# Dipole elements between Rydberg states from Kepler motion

**Problem.** An electron of mass $m$ moves in the potential $-k/r$ of a fixed point charge, without spin. Find the radial dipole elements
$$\langle n+s,\,l\pm1|r|n\,l\rangle=\int_0^\infty R_{n+s,\,l\pm1}\,R_{nl}\,r^3\,dr,\qquad s=\pm1,\pm2,\dots$$
from the classical orbit, show which pairs of changes in $n$ and $l$ are favoured, and evaluate the result for the circular transition of Rb from $n=$ 50 to $n=$ 51.

## Premises and conventions

1. Let $a=\hbar^2/(mk)$, $E_n=-k/(2an^2)$ and $L=l+\tfrac12$. Each $R_{nl}$ is real, normalised and positive near $r=0$.
2. The radial functions take their leading semiclassical form, with angular momentum $\hbar L$, and oscillate many times between the turning points $r_1<r_2$. Integrals over rapidly oscillating phases are dropped.
3. The changes $s$ and $\sigma=\pm1$ of $n$ and $l$ are small against $n$ and $L$. Amplitudes are taken at the mean values, and phase differences to first order about them:
$$n_c=n+\frac s2,\qquad l_c=\frac{(l+\frac12)+(l+\sigma+\frac12)}2=\max(l,\,l+\sigma).$$

## Step 1: from the radial integral to a time average

Let $T$ be the classical radial period and $p_r=\sqrt{2m(E_n+k/r)-\hbar^2L^2/r^2}$. Then
$$rR_{nl}\approx\sqrt{\frac{4m}{T\,p_r}}\;\cos\!\Big(\Phi-\frac\pi4\Big),\qquad \Phi=\frac1\hbar\int_{r_1}^r p_r\,dr'.$$
The prefactor normalises the function: $\cos^2$ averages to $\tfrac12$, and $\int_{r_1}^{r_2}m\,dr/p_r=T/2$.

The product of the two cosines is half the sum of the cosines of the phase difference and of the phase sum. The second is dropped by premise 2. With $dt=m\,dr/p_r$,
$$\langle n+s,\,l+\sigma|r|n\,l\rangle\approx\frac2T\int_0^{T/2}r\cos(\Delta\Phi)\,dt .$$

The phase difference follows from two derivatives. The moving limit $r_1$ contributes nothing, because $p_r(r_1)=0$.

- At fixed $L$, $\;\partial\Phi/\partial n=\dfrac1\hbar\dfrac{dE_n}{dn}\displaystyle\int\frac{m\,dr}{p_r}=\omega t\equiv M$. Here $dE_n/dn=k/(an^3)=\hbar\omega$, where $\omega=\sqrt{k/(mA^3)}$ is the Kepler frequency for the semi-major axis $A=n^2a$.
- At fixed $n$, $\;\partial\Phi/\partial L=-\displaystyle\int\frac{\hbar L}{r^2p_r}\,dr=-\int\frac{\hbar L}{mr^2}\,dt=-f$, where $f$ is the polar angle measured from the pericentre.

Hence $\Delta\Phi=sM-\sigma f$. The integrand is the same on the outward and inward halves of the orbit, so the element becomes
$$D_\sigma(s)=\frac1{2\pi}\int_0^{2\pi}r\cos(sM-\sigma f)\,dM=\frac1{2\pi}\int_0^{2\pi}r\,e^{i\sigma f}e^{-isM}\,dM .$$
The last form holds because its imaginary part is odd about the pericentre and integrates to zero.

## Step 2: the orbit

The mean orbit has $A=n_c^2a$. Its semi-latus rectum is $A(1-e^2)=\hbar^2l_c^2/(mk)=l_c^2a$, so
$$e^2=1-\frac{l_c^2}{n_c^2}.$$
With the eccentric anomaly $u$,
$$x=r\cos f=A(\cos u-e),\quad y=r\sin f=A\sqrt{1-e^2}\,\sin u,\quad M=u-e\sin u .$$
Since $re^{i\sigma f}=x+i\sigma y$, we need the Fourier coefficients $X_s$ and $Y_s$ of $x$ and $y$, and $D_\sigma=X_s+i\sigma Y_s$.

## Step 3: the Fourier coefficients

Use Bessel's integral and its derivative with respect to $z$:
$$J_s(z)=\frac1{2\pi}\int_0^{2\pi}e^{-i(su-z\sin u)}du,\qquad J_s'(z)=\frac1{2\pi}\int_0^{2\pi}i\sin u\;e^{-i(su-z\sin u)}du .$$

**Coefficient of $x$.** Integrate by parts. The boundary terms cancel by periodicity, and $dx/du=-A\sin u$:
$$X_s=\frac1{is}\,\frac1{2\pi}\int_0^{2\pi}\frac{dx}{du}\,e^{-isM}du=-\frac{A}{is}\,\big[-iJ_s'(se)\big]=\frac As\,J_s'(se).$$

**Coefficient of $y$.** In the same way,
$$Y_s=\frac{A\sqrt{1-e^2}}{is}\,\frac1{2\pi}\int_0^{2\pi}\cos u\;e^{-isM}du .$$
For $s\neq0$, $\int_0^{2\pi}(1-e\cos u)e^{-isM}du=\int_0^{2\pi}e^{-isM}dM=0$. The average of $\cos u\,e^{-isM}$ over $u$ is therefore $J_s(se)/e$, and
$$Y_s=-\frac{iA}{s}\,\frac{\sqrt{1-e^2}}e\,J_s(se).$$

Insert both into $D_\sigma=X_s+i\sigma Y_s$:
$$\boxed{\;|\langle n+s,\,l\pm1|r|n\,l\rangle|\approx\left|\frac{n_c^2a}{s}\left[J_s'(se)\pm\sqrt{\frac1{e^2}-1}\;J_s(se)\right]\right|\;}$$

## Step 4: $n$ and $l$ prefer to change in the same sense

Let $s\ge1$ and $0<e<1$. Bessel's equation reads
$$x\,\frac{d}{dx}\big(xJ_s'\big)=(s^2-x^2)J_s .$$
Near $x=0$, the leading term $(x/2)^s/s!$ makes $J_s$ and $J_s'$ positive. Suppose $J_s'$ had a first zero $x_1$ in $(0,s)$. Up to $x_1$, $J_s$ would be positive, so $xJ_s'$ would increase from a positive value and could not vanish at $x_1$. Thus $J_s(se)$ and $J_s'(se)$ are both positive.

The two terms in the bracket add for $l\to l+1$ and subtract for $l\to l-1$. At equal $n_c$, $l_c$ and $s\ge1$, the element with $l$ rising is therefore the larger. The definition in Step 1 gives $D_\sigma(-s)=D_{-\sigma}(s)$, so when $n$ falls, the element with $l$ falling is the larger.

For $s=1$ and small $e$, $J_1(e)=e/2-e^3/16+\dots$ gives
$$D_+\to n_c^2a,\qquad D_-\to \frac{n_c^2a\,e^2}{8}.$$

How does the preference for rising $l$ depend on the shape of the orbit? The plot shows the boxed formula in units of $n_c^2a$ against $e$, for $s=1$ and $s=2$ at fixed $n_c$. For each $s$ the element with rising $l$ is the larger, and the two elements approach each other as $e\to1$; for $s=1$ the gap is widest for nearly circular orbits.

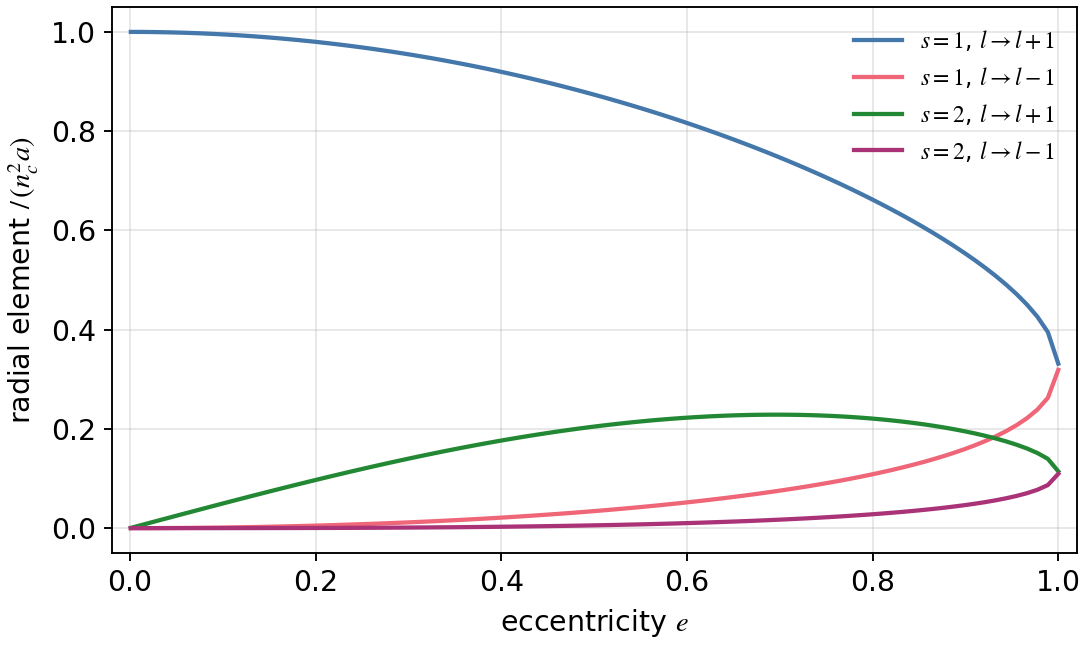

## Step 5: the Rb circular transition

**Model.** The Rb core is replaced by a fixed point charge of assumed charge number $Z=$ 1, so $a=a_0/Z$. The initial state is $n=$ 50, $l=$ 49. The circular transition leads to $n=$ 51, $l=$ 50. For comparison, take also the final state $n=$ 51, $l=$ 48. Both have $s=1$ and $n_c=$ 50.5.

The initial state has $n-l-1=0$ radial nodes, so premise 2 is not met. The formula is therefore checked against the integrals of the hydrogenic functions.

**Integrals for the check.** Let $n$ be the initial value, $l=n-1$, and
$$b=\frac{n(n+1)a}{2n+1},\qquad p=\frac{2n}{2n+1},\qquad q=\frac{2n+2}{2n+1}.$$
The product of the two radial functions contains $e^{-r/b}$.

*Rising $l$.* The normalised circular functions are $R_{n,n-1}=\sqrt{(2/na)^{2n+1}/(2n)!}\;r^{n-1}e^{-r/(na)}$. With $\int_0^\infty r^{2n+2}e^{-r/b}dr=(2n+2)!\,b^{2n+3}$,
$$I_+=\sqrt{(2n+1)(2n+2)}\;b\,p^{\,n+3/2}q^{\,n+1/2}.$$

*Falling $l$.* The final function $R_{n+1,n-2}$ contains, with $\rho=2r/[(n+1)a]$, the Laguerre polynomial
$$L_2^{(2n-3)}(\rho)=(n-1)(2n-1)-(2n-1)\rho+\tfrac12\rho^2 .$$
The remaining weight is $r^{2n}e^{-r/b}$, and $\rho=p\,r/b$. The weighted mean of the polynomial is
$$(n-1)(2n-1)-2n(2n-1)+\frac{2n^2(2n+2)}{2n+1}=\frac{n+1}{2n+1}.$$
The normalisation $R_{nl}\propto\sqrt{(2/na)^3\,(n-l-1)!/[2n\,(n+l)!]}$ of both functions supplies the other factors:
$$I_-=\sqrt{\frac{2n}{n+1}}\;\frac{n+1}{2n+1}\;b\,p^{\,n-1/2}q^{\,n+1/2}.$$

**Values.**

| Final $l$ | $l_c$ | $e$ | Boxed formula, in $a_0$ | Hydrogenic integral, in $a_0$ |
|---|---|---|---|---|
| 50 | 50 | 0.140 | 2525.1 | 2524.7 |
| 48 | 49 | 0.242 | 19.03 | 17.94 |

For the circular transition, the boxed formula gives a radial element of 133.6 nm. It deviates from the model's integral by 0.017 percent; for the falling-$l$ element the deviation is 6.1 percent. The hydrogenic integrals give a ratio $I_+/I_-=$ 141: as $n$ rises, the element with rising $l$ dominates.